\section*{Constant absorptance in the scanned-beam groove profile}

A vertical Gaussian beam with peak etch rate $v_0$ and $1/e^2$ intensity radius $w$, scanned once at speed $V$, cuts a groove of depth
\begin{equation}
d_0(y)=\sqrt{\frac{\pi}{2}}\,\frac{v_0 w}{V}\,e^{-2y^2/w^2},
\label{eq:basic}
\end{equation}
where $y$ is the distance from the scan line. This page examines one premise behind the formula: that the surface absorbs the same fraction of the incident light at every slope. Without it, the groove depends on the polarisation of the laser.

\subsection*{Premises and notation}

The scan runs along $+x$, and $d(x,y,t)$ is the depth below the original flat surface. The local tilt is $\theta$, with $s=\tan\theta=|\nabla d|$. We assume the following:
\begin{itemize}
\item The beam travels vertically through the electrolyte, and $w$ is constant over the groove depth.
\item Reflected light leaves without striking the groove again. All light that enters the semiconductor is absorbed.
\item Photogenerated holes drive the etching at the point where the light enters, and each absorbed photon removes a fixed volume.
\end{itemize}

\subsection*{Where the premise enters}

Let $I$ be the photon flux through a horizontal area and $A$ the absorptance. A tilted surface element receives the flux $I\cos\theta$ per unit of its own area, so its normal etch speed is $v_n=CAI\cos\theta$, with $C$ the volume removed per absorbed photon. At fixed $(x,y)$ the depth grows at the rate $v_n/\cos\theta$. The two cosines cancel:
\begin{equation}
\frac{\partial d}{\partial t}=CAI
=v_0\,\frac{A}{A_0}\,e^{-2(X^2+y^2)/w^2},\qquad X=x-Vt .
\label{eq:rate}
\end{equation}
Here $A_0$ is the absorptance at normal incidence, and $v_0$ is the rate at the beam centre on a flat surface. Setting $A=A_0$ and integrating over time gives Eq.~\eqref{eq:basic}, on sloping walls as well. The cancellation removes the geometric effect of slope, but any slope dependence of $A$ remains.

\subsection*{Absorptance of a tilted surface}

Let $N$ be the complex refractive index of the semiconductor divided by the real index of the electrolyte. With the time factor $e^{-i\omega t}$, absorption makes $\mathrm{Im}\,N$ positive. Dividing the numerator and denominator of the Fresnel amplitudes by $\cos\theta$ gives
\begin{equation}
r_s=\frac{1-q}{1+q},\qquad r_p=\frac{N^2-q}{N^2+q},\qquad
q=\sqrt{N^2+(N^2-1)s^2}.
\label{eq:fresnel}
\end{equation}
In the $s$ case the electric field is perpendicular to the plane of incidence; in the $p$ case it lies in that plane. For small slope, $q\simeq N+(N^2-1)s^2/(2N)$. To order $s^2$, $r_s$ is therefore multiplied by $1+s^2/N$ and $r_p$ by $1-s^2/N$. With $R_0=|(N-1)/(N+1)|^2$ and $A_0=1-R_0$, the absorptances are
\begin{equation}
A_{p}=A_0(1+a s^2),\qquad A_{s}=A_0(1-a s^2),
\end{equation}
\begin{equation}
a=\frac{2R_0}{1-R_0}\,\mathrm{Re}\frac1N=\frac12\left|1-\frac1N\right|^2 .
\label{eq:a}
\end{equation}

The plane of incidence contains the vertical and $\nabla d$. If the horizontal electric field makes an angle $\varphi$ with $\nabla d$, a fraction $\cos^2\varphi$ of the power is $p$-polarised and $\sin^2\varphi$ is $s$-polarised. For a field along $y$ or $x$ this gives
\begin{equation}
\frac{A}{A_0}=1+\sigma a\left[\left(\frac{\partial d}{\partial y}\right)^2-\left(\frac{\partial d}{\partial x}\right)^2\right],
\label{eq:local}
\end{equation}
with $\sigma=+1$ for a field across the groove and $\sigma=-1$ for a field along it.

\subsection*{First correction to the groove}

Define $\varepsilon=v_0/V$. The slopes are of order $\varepsilon$, so the first correction follows from inserting the uncorrected moving surface into Eq.~\eqref{eq:local}. That surface is
\begin{equation}
d_0(X,y)=\varepsilon w\sqrt{\frac{\pi}{8}}\;e^{-2y^2/w^2}\,
\mathrm{erfc}\!\left(\frac{\sqrt2\,X}{w}\right).
\label{eq:moving}
\end{equation}
It is flat ahead of the beam and tends to Eq.~\eqref{eq:basic} behind it.

The cross slope is $\partial d_0/\partial y=-4y\,d_0/w^2$. During the pass, the etch rate times $dt$ is the increment of $d_0$ itself, so the cross-slope term integrates to
\begin{equation}
\frac{16y^2}{w^4}\int_0^{d_0(y)}u^2\,du=\frac{16y^2}{3w^4}\,d_0(y)^3 .
\end{equation}
The slope along the scan is $-\varepsilon e^{-2(X^2+y^2)/w^2}$. Its term integrates to
\begin{equation}
\varepsilon^3e^{-6y^2/w^2}\int_{-\infty}^{\infty}e^{-6X^2/w^2}\,dX
=\varepsilon^3 w\sqrt{\frac{\pi}{6}}\;e^{-6y^2/w^2}.
\end{equation}
Subtracting the second term from the first and dividing by $d_0(y)$ gives
\begin{equation}
d(y)=d_0(y)\left[1+\sigma a\left(\frac{v_0}{V}\right)^2 e^{-4y^2/w^2}
\left(\frac{8\pi y^2}{3w^2}-\frac{1}{\sqrt3}\right)\right].
\label{eq:result}
\end{equation}
The omitted terms are of relative order $\varepsilon^4$.

For a field across the groove, the centre becomes shallower and the outer walls become deeper. On the axis, the light meets the sloping front of the advancing cut. The field is perpendicular to the plane of incidence there, so absorption falls. On the outer walls the cross slope, for which the field is $p$-polarised, outweighs the slope along the scan over the whole pass, so the total absorption rises. Turning the polarisation by $90^\circ$ reverses both changes. In unpolarised light, half the power is $p$-polarised and half $s$-polarised at every point of the surface, so the correction cancels at this order.

The correction changes sign at $y=w\sqrt{\sqrt3/(8\pi)}$. For $\sigma=+1$, the largest relative deepening lies at
\begin{equation}
y_m=w\sqrt{\frac14+\frac{\sqrt3}{8\pi}},\qquad
\left.\frac{d-d_0}{d_0}\right|_{y_m}
=\frac{2\pi}{3}\,a\varepsilon^2\exp\!\left(-1-\frac{\sqrt3}{2\pi}\right).
\label{eq:max}
\end{equation}

\subsection*{Size for an argon-ion laser groove}

Take a model n-type semiconductor with the band gap of GaAs, 1.42 eV at 300 K (compiled value, Wing 2021). The argon-ion line at 514.5 nm has a photon energy of 2.41 eV, above this gap, so interband absorption is allowed by energy conservation. The complex index of the semiconductor at this line is assumed to be 4 + 0.4$\,i$, and that of the electrolyte 1.3. The sizes below therefore belong to the model.

The beam radius is 2000 nm and the scan speed 1000 nm/s. The peak etch rate is assumed to be 300 nm/s. These inputs give $\varepsilon=$ 0.300, $a=$ 0.231, and an uncorrected centre depth of 752 nm.

For a field across the groove, Eq.~\eqref{eq:result} gives:
\begin{itemize}
\item On the axis, the groove is shallower by 1.2\%, or 9.0 nm.
\item At $y_m=$ 1130 nm, it is deeper by 1.2\% of the local depth, or 4.8 nm.
\item The change of sign lies at $y=$ 525 nm.
\end{itemize}
Turning the field from across the groove to along it deepens the centre by 18 nm at this order.

A field across the groove and a field along it change the depth by equal and opposite fractions at every distance from the scan line, as the plot of Eq.~\eqref{eq:result} shows for $w=$ 2000 nm, $\varepsilon=$ 0.300 and $a=$ 0.231. The two curves cross at zero change, at $y=$ 525 nm, and both return towards zero far out on the walls.

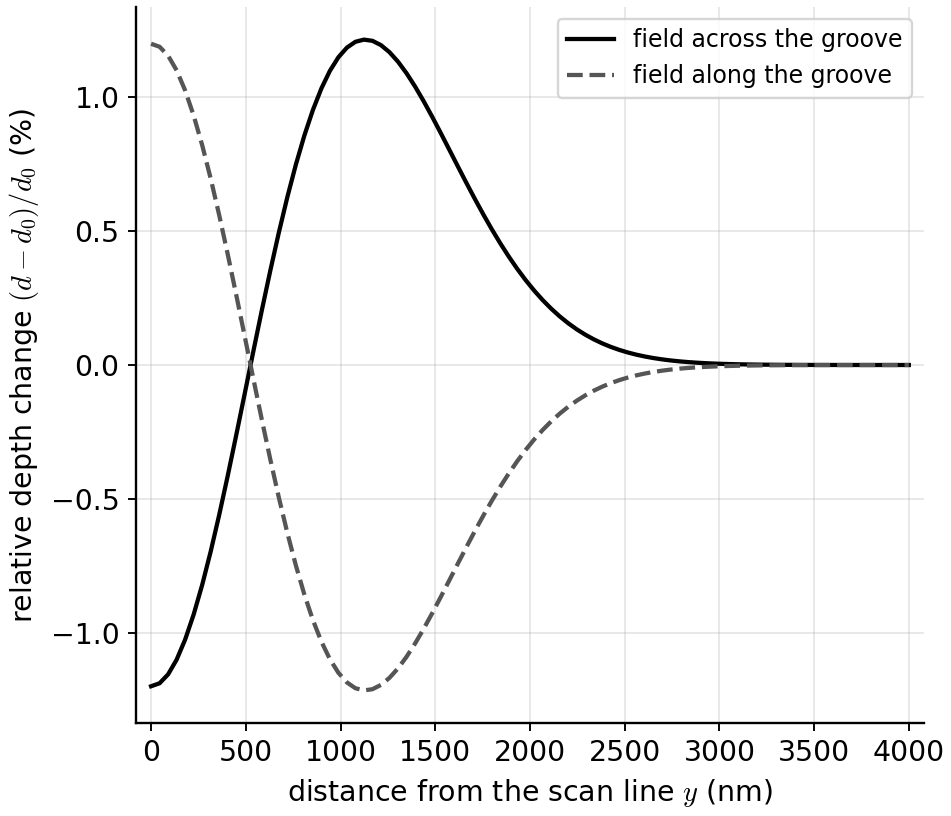

\subsection*{Check without the small-slope expansion}

On the axis the cross slope vanishes by symmetry. In the frame of the beam, $\partial d/\partial t=-V\,\partial d/\partial X$, so for $\sigma=+1$ Eq.~\eqref{eq:rate} becomes an equation for the front slope $s=-\partial d/\partial X$:
\begin{equation}
s=\varepsilon e^{-2X^2/w^2}\,\frac{1-|r_s(s)|^2}{A_0}.
\label{eq:axis}
\end{equation}
Start from $s=\varepsilon e^{-2X^2/w^2}$, insert it on the right three times, and integrate the resulting slope over $X$. With the full Fresnel amplitude, the centre is shallower by 8.5 nm. The first correction agrees with this change to better than a tenth of its own size.

\subsection*{Using the correction}

Since $d_0(0)/w=\sqrt{\pi/2}\,\varepsilon$, the relative change on the axis can be written in terms of the groove shape:
\begin{equation}
\left.\frac{d-d_0}{d_0}\right|_{y=0}
=-\sigma\,\frac{2a}{\pi\sqrt3}\left(\frac{d_0(0)}{w}\right)^2 .
\end{equation}
At fixed $w$ and $v_0$, halving the scan speed doubles the uncorrected depth and multiplies this relative correction by four. The change in depth itself grows by a factor of eight.